\section*{Office hours: is the slope of the energy-gap law a constant?}

\textbf{Student:} The multiphonon energy-gap law says that the non-radiative rate falls as $\exp(-\alpha\,\Delta E)$, with $\alpha=[\ln(p/S)-1]/\hbar\omega$. But $p=\Delta E/\hbar\omega$. So $\alpha$ contains the gap, and the exponential isn't an exponential.

\textbf{Lecturer:} That is the assumption to examine: $\alpha$ is treated as the same number for every gap. Let's find the line where it enters. Take one effective phonon mode of energy $\hbar\omega$, with equal frequency in both electronic states, linear coupling and a thermal phonon population. The Huang--Rhys factor $S$ is the lattice relaxation energy divided by $\hbar\omega$, and
\begin{equation}
n=\frac{1}{e^{\hbar\omega/k_BT}-1}
\end{equation}
is the Bose occupation. Let the gap be a whole number $p$ of phonons, and let the electronic factor $A$, a rate, be the same for all the gaps we compare. The Huang--Rhys--Pekar result is then
\begin{equation}
W(p)=A\,e^{-S(2n+1)}\sum_{m=0}^{\infty}
\frac{[S(n+1)]^{p+m}}{(p+m)!}\,\frac{(Sn)^m}{m!}.
\end{equation}
Here $m$ phonons are absorbed and $p+m$ are emitted.

\textbf{Student:} The law I know has a single term.

\textbf{Lecturer:} It keeps $m=0$. The ratio of the $m=1$ term to the $m=0$ term is $S^2n(n+1)/(p+1)$, so weak coupling, $S\ll p$, together with a small $S^2n(n+1)$, leaves
\begin{equation}
W(p)=A\,e^{-S(2n+1)}\,(1+n)^p\,\frac{S^p}{p!}.
\end{equation}
Now use Stirling's formula, $p!\approx\sqrt{2\pi p}\,(p/e)^p$, for large $p$:
\begin{equation}
W(p)=\frac{A\,e^{-S(2n+1)}}{\sqrt{2\pi p}}\,(1+n)^p\,e^{-\alpha(p)\,\Delta E},
\qquad
\alpha(p)=\frac{\ln(p/S)-1}{\hbar\omega}.
\end{equation}
Up to here $\alpha$ depends on $p$. The assumption enters in the next step, when somebody picks a reference gap of $p_0$ phonons, writes $\alpha_0=\alpha(p_0)$, and uses that value at other gaps. With the rate fixed at the reference, the frozen law is
\begin{equation}
W_{\rm fr}(p_0+q)=W(p_0)\,(1+n)^q\,e^{-\alpha_0 q\hbar\omega}
=W(p_0)\,(1+n)^q\left(\frac{eS}{p_0}\right)^q,
\end{equation}
where $q$ is the number of extra phonons.

\textbf{Student:} Fine, but a logarithm is slow. If I change the gap by one phonon, $\alpha$ barely moves. Why should I care?

\textbf{Lecturer:} Because the small change in $\alpha$ multiplies the whole gap, not just the extra phonon. Subtract the exponent with $\alpha$ frozen from the exponent with $\alpha$ free:
\begin{equation}
[\alpha(p_0+q)-\alpha_0]\,(p_0+q)\,\hbar\omega
=(p_0+q)\ln\!\left(1+\frac{q}{p_0}\right)
=q+\frac{q^2}{2p_0}+\dots
\end{equation}
The change in $\alpha$ is about $q/p_0$ in units of $1/\hbar\omega$. The gap is about $p_0$ in units of $\hbar\omega$. The product is $q$, and $p_0$ has dropped out.

\textbf{Student:} So the first correction is a factor $e^{-q}$? That doesn't shrink when $p_0$ grows.

\textbf{Lecturer:} Correct. The frozen law loses one factor of $e$ for each extra phonon, however large the reference gap is. You can see the same thing as a matter of slopes. Write $f(p)=p[\ln(p/S)-1]$ for the exponent. Then
\begin{equation}
\frac{f(p)}{p}=\ln\frac{p}{S}-1,\qquad
\frac{df}{dp}=\ln\frac{p}{S},\qquad
\frac{d^2f}{dp^2}=\frac1p .
\end{equation}
The quantity called $\alpha$ is $f/p$, the slope of the chord from zero gap. To move from one gap to a neighbouring one you need the tangent, and the tangent is steeper by exactly one per phonon.

\textbf{Student:} I have another objection. You used Stirling's formula, which wants large $p$. A rare-earth level may sit only a few phonons above the next one. Perhaps your factor of $e$ is an artefact.

\textbf{Lecturer:} Then leave Stirling out of the true ratio. From the single-term rate with its factorial,
\begin{equation}
\frac{W(p_0+1)}{W(p_0)}=\frac{(1+n)\,S}{p_0+1}.
\end{equation}
Divide by the frozen prediction for $q=1$:
\begin{equation}
C_1=\frac{W(p_0+1)}{W_{\rm fr}(p_0+1)}=\frac1e\,\frac{p_0}{p_0+1}.
\end{equation}
The factor $1/e$ survives, and a further factor $p_0/(p_0+1)$ joins it. For $q$ extra phonons the same division gives
\begin{equation}
C_q=e^{-q}\prod_{j=1}^{q}\frac{1}{1+j/p_0},
\qquad
\ln C_q=-q-\frac{q(q+1)}{2p_0}+O(p_0^{-2})
\end{equation}
at fixed $q$. Of the second term, $q^2/2p_0$ is the curvature we found above, and $q/2p_0$ comes from the factor $1/\sqrt{2\pi p}$, which the frozen law also holds fixed.

\textbf{Student:} And if the new gap is narrower than the reference?

\textbf{Lecturer:} Then the error changes direction. For one phonon fewer, the true ratio is $p_0/[S(1+n)]$ and the frozen one is $p_0/[eS(1+n)]$. The correction is a factor $e$ upward, with no remainder at all. So the frozen law is too fast for a wider gap and too slow for a narrower one.

\textbf{Student:} Let me see it on a real level. Say the ${}^4\mathrm{S}_{3/2}$ level of Er$^{3+}$.

\textbf{Lecturer:} Put the ion in a model hafnium oxide gate film. All of the following are assumed parameters of the model: an effective phonon energy of 80 meV, a Huang--Rhys factor of 0.05, and a gap of 400 meV from ${}^4\mathrm{S}_{3/2}$ to the next level below. As the reference, assume another level of the ion with a gap of 320 meV and a non-radiative rate of 10⁶ s$^{-1}$ at 300 K. How many phonons is that?

\textbf{Student:} The reference needs 4 and ${}^4\mathrm{S}_{3/2}$ needs 5, so $q=1$. At the reference I get $\alpha_0=$ 42.3 eV$^{-1}$. At the wider gap I get 45.1 eV$^{-1}$. That's a change of less than a tenth, as I said.

\textbf{Lecturer:} Now multiply that change by the gap.

\textbf{Student:} The exponent shifts by 1.12. Oh. That isn't small.

\textbf{Lecturer:} Put the three predictions side by side. The occupation is $n=$ 0.0474.

\begin{center}
\begin{tabular}{lc}
Prediction for ${}^4\mathrm{S}_{3/2}$ & Rate (s$^{-1}$)\\
\hline
Frozen $\alpha_0$ & 3.56 × 10⁴\\
With the first correction, $e^{-1}$ & 1.31 × 10⁴\\
Factorial ratio, no Stirling & 1.05 × 10⁴\\
\end{tabular}
\end{center}

The correction factor is $C_1=$ 0.294, of which the first correction supplies 0.368. In other words, the frozen law overstates the model's rate by a factor of 3.40.

The non-radiative rate $W$ is plotted against the gap for the three predictions, with $\hbar\omega=$ 80 meV, $S=$ 0.05, a temperature of 300 K and the rate fixed at 10⁶ s$^{-1}$ at the reference gap of 320 meV; between whole phonon numbers the factorial is continued by the gamma function. The curves meet at the reference, where the frozen law crosses the factorial result with too shallow a slope, so it is too slow for narrower gaps and too fast for wider ones. The first correction removes much of the discrepancy at wider gaps, and what remains grows with the gap.

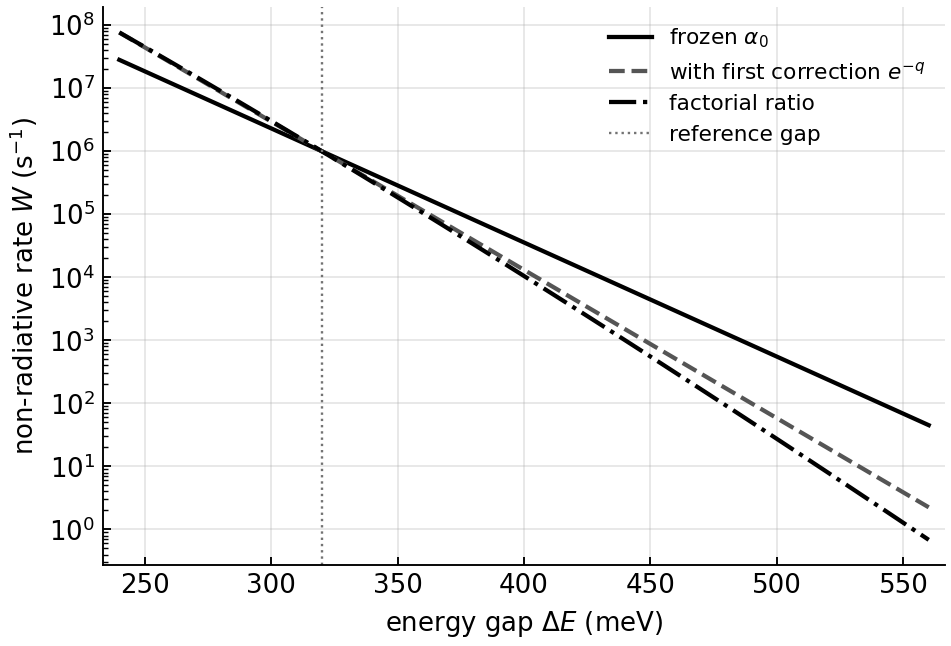

\textbf{Student:} But you picked $S$ out of the air. A different $S$ would give a different answer.

\textbf{Lecturer:} A different rate, yes. Look at $C_1$ again, though. It contains $p_0$ and nothing else. Both the frozen ratio and the true one are proportional to $S$, so $S$ cancels. The assumed reference rate cancels too.

\textbf{Student:} What about temperature? The lattice can also absorb phonons, and you threw those terms away.

\textbf{Lecturer:} The factor $1+n$ for the extra phonon stands in both predictions, so it cancels. As for the discarded terms, the ratio of the $m=1$ term to the leading one at the reference gap is 2.48 × 10⁻⁵. That can't repair a discrepancy of this size.

\textbf{Student:} Then here's my last line of defence. I don't compute $\alpha$ from $S$. I measure rates at several gaps, divide out $(1+n)^p$, and fit a straight line to the logarithm. My slope is then right by construction.

\textbf{Lecturer:} That removes the factor of $e$, because a fit between neighbouring gaps measures the tangent, not the chord. Two things remain. First, suppose you draw the line through the gaps of $p_0-1$ and $p_0$ phonons and extend it to $p_0+1$. The line repeats the last ratio, $S/p_0$, where the true ratio is $S/(p_0+1)$. It overshoots by
\begin{equation}
\frac{S/p_0}{S/(p_0+1)}=1+\frac1{p_0},
\end{equation}
which is 1.25 in our model. That is the curvature, which no straight line can contain.

\textbf{Student:} I could live with that. And the second thing?

\textbf{Lecturer:} The second appears when you turn your fitted slope back into a coupling strength. Between $p_0$ and $p_0+1$ phonons the fitted slope is $\beta=\ln[(p_0+1)/S]/\hbar\omega$. If you equate $\beta$ to the chord formula at $p_0$, you read off
\begin{equation}
S_{\rm read}=p_0\,e^{-1-\beta\hbar\omega}
=\frac{S}{e}\,\frac{p_0}{p_0+1}=C_1S .
\end{equation}
In the model you'd report 0.0147 in place of the 0.05 that we put in. The same factor that spoiled the rate now spoils the Huang--Rhys factor.

\textbf{Student:} So I should use $\beta$ with $\ln[(p_0+1)/S]$ and keep $\alpha$ out of it.

\textbf{Lecturer:} For a step between those two gaps, yes. The chord formula is still right for what it describes, namely the exponent at one gap, with $p$ taken at that same gap.

\textbf{Student:} Would anyone see the difference in the light output?

\textbf{Lecturer:} Give the level an assumed radiative rate $W_r$ of 2000 s$^{-1}$ and let it decay by these two channels alone. The luminescence yield is
\begin{equation}
\eta=\frac{W_r}{W_r+W}.
\end{equation}
The frozen law predicts 0.0532, and the factorial ratio gives 0.160. You'd have written off the emission as weaker than the model makes it.

\textbf{Student:} Let me say it back. The law isn't wrong at a single gap. The trouble starts when I freeze $\alpha$ at one gap and carry it to another, because a small change in $\alpha$ acts on the entire gap. The first correction is $e^{-q}$ for $q$ extra phonons, and the next is the curvature.

\textbf{Lecturer:} Yes, given a single effective mode, weak coupling and an electronic factor common to the levels compared. Carry the tangent from gap to gap, or better, the ratio $(1+n)S/(p_0+1)$, which needs neither the chord nor Stirling.